# Solubility maximum at partial deprotection

**Conventions.** A resist chain is a random copolymer of protected ester units E and acid units A. Deprotection turns E into A, and the leaving group has left the film before development. The volume fraction of A in the dry polymer is $x$, that of E is $1-x$, and all chains share the same $x$. The polymer takes the volume fraction $\phi$ of the swollen film, the solvent S takes $1-\phi$. Space is divided into sites of one solvent molecule's volume. Energies are per site and in units of $k_BT$ at one fixed temperature. Contacts are random, so the interaction energy relative to separated pure components is

$$e=\sum_{i<j}\chi_{ij}\phi_i\phi_j ,$$

with $\phi_i$ the volume fraction of species $i$ and $\chi_{ij}$ constant.

## Problem 1. The effective interaction parameter

Find the interaction energy of mixing the copolymer with the solvent.

**Solution.** The volume fractions are $\phi x$ for A, $\phi(1-x)$ for E and $1-\phi$ for S. Hence

$$e=\phi(1-\phi)\left[x\chi_{AS}+(1-x)\chi_{ES}\right]+\phi^2x(1-x)\chi_{AE}.$$

The dry copolymer already contains A–E contacts, with energy $x(1-x)\chi_{AE}$ per site. The starting state therefore has energy $\phi x(1-x)\chi_{AE}$. Subtracting it and using $\phi^2-\phi=-\phi(1-\phi)$ gives $\Delta e=\phi(1-\phi)\chi(x)$ with

$$\boxed{\chi(x)=x\chi_{AS}+(1-x)\chi_{ES}-x(1-x)\chi_{AE}}$$

The last term is negative for $\chi_{AE}>0$: solvent separates A and E units that repel each other, and this favours mixing.

## Problem 2. When does a film dissolve?

A film of very long chains lies in an excess of solvent and development runs to equilibrium. Find the values of $\chi$ for which the film dissolves.

**Solution.** For chains of $N$ sites the Flory–Huggins free energy of mixing per site is

$$f=(1-\phi)\ln(1-\phi)+\frac{\phi}{N}\ln\phi+\chi\phi(1-\phi).$$

The solvent's chemical potential in the film, relative to the bath, is

$$\frac{\Delta\mu}{k_BT}=f-\phi\frac{\partial f}{\partial\phi}=\ln(1-\phi)+\left(1-\frac1N\right)\phi+\chi\phi^2 .$$

For $N\to\infty$, expansion of the logarithm gives

$$\frac{\Delta\mu}{k_BT}=\phi^2\left[\chi-h(\phi)\right],\qquad h(\phi)=\sum_{k=0}^{\infty}\frac{\phi^k}{k+2}.$$

The function $h$ rises steadily from $1/2$ at $\phi=0$ and diverges as $\phi\to1$. Solvent enters while $\Delta\mu<0$, that is, while $\chi<h(\phi)$. Two cases follow.

- **$\chi\le 1/2$:** $\Delta\mu<0$ at every $\phi$ between 0 and 1. Uptake has no stopping point, and the film dissolves.
- **$\chi>1/2$:** uptake stops at the single value $\phi_s$ with $h(\phi_s)=\chi$. A swollen film remains.

At any fixed $\phi$ the driving force $-\Delta\mu$ grows as $\chi$ falls. The solvent affinity is thus greatest where $\chi(x)$ is smallest.

## Problem 3. The composition of greatest affinity

Let $\chi_{AE}>0$. Find the minimum of $\chi(x)$ and the condition for it to lie at partial deprotection.

**Solution.** Write $\Delta=\chi_{AS}-\chi_{ES}$. Then

$$\chi(x)=\chi_{ES}+(\Delta-\chi_{AE})x+\chi_{AE}x^2,\qquad \frac{d\chi}{dx}=\Delta-\chi_{AE}+2\chi_{AE}x .$$

The derivative vanishes at

$$\boxed{x^*=\frac12\left[1-\frac{\chi_{AS}-\chi_{ES}}{\chi_{AE}}\right]}$$

The second derivative is $2\chi_{AE}>0$, so $\chi$ has a minimum there and the affinity a maximum. The requirement $0<x^*<1$ is the same as $-\chi_{AE}<\Delta<\chi_{AE}$, or

$$\chi_{AE}>|\chi_{AS}-\chi_{ES}| .$$

If this fails, $\chi(x)$ is monotonic between $x=0$ and $x=1$. Completing the square gives

$$\chi(x)=\chi_{\min}+\chi_{AE}(x-x^*)^2,\qquad \chi_{\min}=\chi_{ES}-\chi_{AE}x^{*2}.$$

## Problem 4. From affinity to tone

Let the minimum be interior and $\chi_{\min}<1/2$. Find the compositions that dissolve, and classify the tone.

**Solution.** The condition $\chi(x)\le1/2$ from Problem 2 becomes $x_-\le x\le x_+$ with

$$x_\pm=x^*\pm\sqrt{\frac{1/2-\chi_{\min}}{\chi_{AE}}},$$

restricted to $0\le x\le1$. The end points $\chi(0)=\chi_{ES}$ and $\chi(1)=\chi_{AS}$ decide the tone:

- **Negative tone**, $\chi_{ES}\le1/2<\chi_{AS}$: the film dissolves from $x=0$ up to $x_+$ and remains beyond it.
- **Positive tone**, $\chi_{AS}\le1/2<\chi_{ES}$: the film remains below $x_-$ and dissolves from there to $x=1$.
- **Double tone**, both end values above $1/2$: the film remains, dissolves and remains again as $x$ grows.
- **No image**, both end values at most $1/2$: the film dissolves at every $x$, because $\chi(x)$ is convex.

An interior affinity maximum is therefore not sufficient for a double tone. Both end compositions must also be insoluble.

## Problem 5. A blend as the solvent

The bath contains an ester solvent (1) and an alcohol (2), with alcohol volume fraction $y$. Both molecules fill one site, and solvent enters the film in the bath's proportion. Find $\chi_{AS}$, $\chi_{ES}$ and the shift of $x^*$ with $y$.

**Solution.** The contacts between the two solvents contribute $(1-\phi)^2y(1-y)\chi_{12}$ in the film. The same amount of solvent in the bath had $(1-\phi)y(1-y)\chi_{12}$. The difference is $-\phi(1-\phi)y(1-y)\chi_{12}$. The mixing entropy of the two solvents with each other is the same in film and bath, so it cancels. The results of Problems 1 to 4 therefore hold with

$$\chi_{AS}=(1-y)\chi_{A1}+y\chi_{A2}-y(1-y)\chi_{12},$$
$$\chi_{ES}=(1-y)\chi_{E1}+y\chi_{E2}-y(1-y)\chi_{12}.$$

The solvent–solvent term is common to both. It drops out of $\Delta$ and of $x^*$, but it lowers $\chi_{\min}$ by $y(1-y)\chi_{12}$. Differentiating $x^*$ gives

$$\frac{dx^*}{dy}=\frac{(\chi_{A1}-\chi_{A2})+(\chi_{E2}-\chi_{E1})}{2\chi_{AE}} .$$

If the alcohol suits A better than the ester solvent does, and suits E less well, added alcohol moves the maximum towards higher deprotection.

## Problem 6. Methyladamantyl methacrylate and methacrylic acid

Let E be the methyladamantyl methacrylate unit and A the methacrylic acid unit. The following parameters are assumed and define a model of this system:

| Pair | Assumed value |
|---|---|
| $\chi_{AE}$, acid unit – protected unit | 1.2 |
| $\chi_{A1}$, acid unit – ester solvent | 1.2 |
| $\chi_{A2}$, acid unit – alcohol | 0.3 |
| $\chi_{E1}$, protected unit – ester solvent | 0.4 |
| $\chi_{E2}$, protected unit – alcohol | 1.4 |
| $\chi_{12}$, ester solvent – alcohol | 0.2 |

The assumed volume ratio of an E unit to an A unit is $r$ = 2.5. The blend has $y$ = 0.4.

**(a)** Compare the blend with its two pure components.

**Solution.** The formulas of Problems 3 to 5 give

| Bath | $\chi_{ES}$ | $\chi_{AS}$ | $x^*$ | $\chi_{\min}$ | Film dissolves for |
|---|---|---|---|---|---|
| Ester solvent | 0.4 | 1.2 | 0.167 | 0.367 | $0\le x\le$ 0.500 |
| Blend | 0.752 | 0.792 | 0.483 | 0.472 | 0.330 $\le x\le$ 0.637 |
| Alcohol | 1.4 | 0.3 | 0.958 | 0.298 | 0.548 $\le x\le1$ |

All three baths have an interior affinity maximum. The ester solvent nevertheless gives a negative tone and the alcohol a positive tone, since each dissolves one end composition. The blend dissolves neither end composition, yet it dissolves the copolymer between them: its tone is double.

The plot below shows $\chi(x)$ for the ester solvent ($y=0$), the blend ($y$ = 0.4) and the alcohol ($y=1$), with the assumed pair parameters held fixed; a film dissolves where its curve lies on or below the line $\chi=1/2$. The ester solvent's curve crosses this line once on the way up and the alcohol's once on the way down, while the blend's curve starts and ends above the line and dips below it in between.

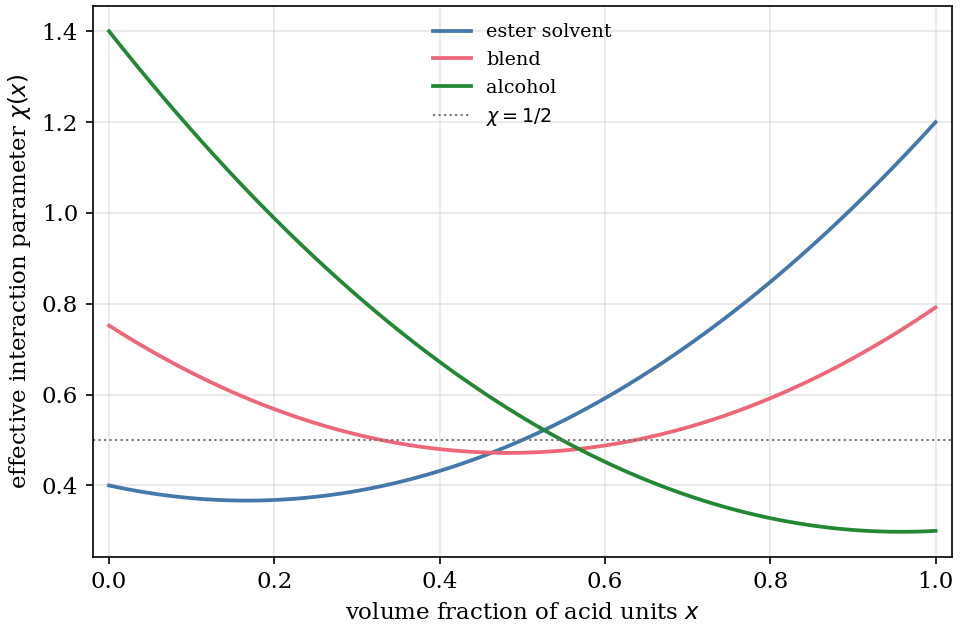

The repulsion between the two solvents is needed for this. With $\chi_{12}=0$ the maximum would stay at the same $x^*$, but $\chi_{\min}$ would be 0.520, above $1/2$, and no composition would dissolve in the blend.

**(b)** How much polymer do the two insoluble end compositions hold in the blend?

**Solution.** Solving $\ln(1-\phi_s)+\phi_s+\chi\phi_s^2=0$ gives $\phi_s$ = 0.477 for the fully protected film and $\phi_s$ = 0.521 for the fully deprotected one. Both remain as swollen films.

**(c)** Convert the dissolving range into the fraction $m$ of units that are deprotected.

**Solution.** Volumes add, so

$$x=\frac{m}{m+(1-m)r},\qquad m=\frac{rx}{1-x+rx}.$$

Since $dx/dm=r/[m+(1-m)r]^2>0$, the order of compositions is kept. The affinity maximum lies at $m^*$ = 0.700, and the film dissolves from $m$ = 0.551 to $m$ = 0.814. The maximum lies at a higher unit fraction than volume fraction because the acid unit is the smaller one.

**(d)** Let deprotection follow the assumed law $m=1-e^{-D/D_0}$, with $D$ the dose and $D_0$ a constant. Describe the developed film as the dose rises.

**Solution.** Inversion gives $D/D_0=-\ln(1-m)$. The results are:

| Dose range | Film in the blend |
|---|---|
| $D/D_0<$ 0.802 | remains |
| 0.802 $\le D/D_0\le$ 1.68 | dissolves |
| $D/D_0>$ 1.68 | remains |

The affinity is greatest at $D/D_0$ = 1.21. Where the dose rises continuously from zero to a value above the upper limit, development in the blend opens a trench between two retained regions. The tone response of this model is non-monotonic: the solubility maximum at partial deprotection lies between two insoluble end compositions.